# Dipolar energy and the speed limit of a chiral wall

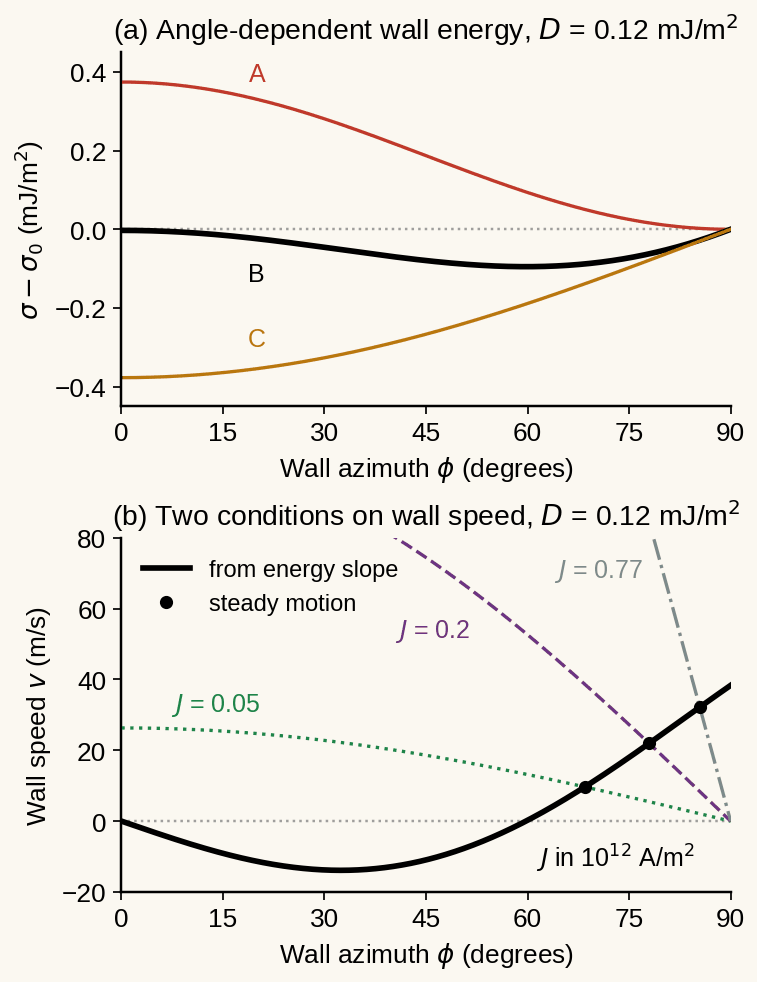

**Claim:** In a film whose Dzyaloshinskii–Moriya interaction $D$ is too weak to make its walls fully Néel, the dipolar preference for Bloch walls lowers the top speed under spin-orbit torque.

**What limits it:** the right-hand edge of both panels.

Start with curve A, the dipolar cost of turning the wall from Bloch ($\phi=90^\circ$) towards Néel ($\phi=0$) in this one-dimensional wall model. It arrives at $90^\circ$ flat. Curve C, the chiral energy, arrives there with a finite slope: it rises by about 0.10 mJ/m² over the last 15° (0.262 rad), and its slope at the edge is $\pi D=0.377$ mJ/m² per radian.

Their sum, B, sets the rest angle at its minimum. Its slope sets the speed of a steadily moving wall:

$$v=\frac{\gamma}{2M_s}\frac{d\sigma}{d\phi},$$

where $\sigma$ is the wall energy per area, $\gamma$ the gyromagnetic ratio and $M_s$ the magnetisation. Here $\gamma/2M_s = 1.02\times10^5$ m³ s⁻¹ J⁻¹, so the slope of C alone gives $v_D\approx38$ m/s at $90^\circ$. Compare the right end of the black line in (b): the dipolar term has dropped out of the limit.

The coloured lines add the second condition, damping balanced by a torque proportional to $J\cos\phi$. Raising the current density $J$ moves the crossing up the black line towards that limit.

The claim does hold below the limit. Without curve A, the black line would be $v_D\sin\phi$, and a drive line $v_0\cos\phi$ would meet it at

$$v=\frac{v_0v_D}{\sqrt{v_0^2+v_D^2}}.$$

For the green line, $v_0\approx26$ m/s gives about 22 m/s; the green crossing lies at less than half of that. For the grey line the same formula gives about 38 m/s, and its crossing falls short by only about a sixth.

Dipolar energy therefore raises the current needed to approach the limit, while $D/M_s$ fixes the limit itself.

Cost: the calculation behind this took 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
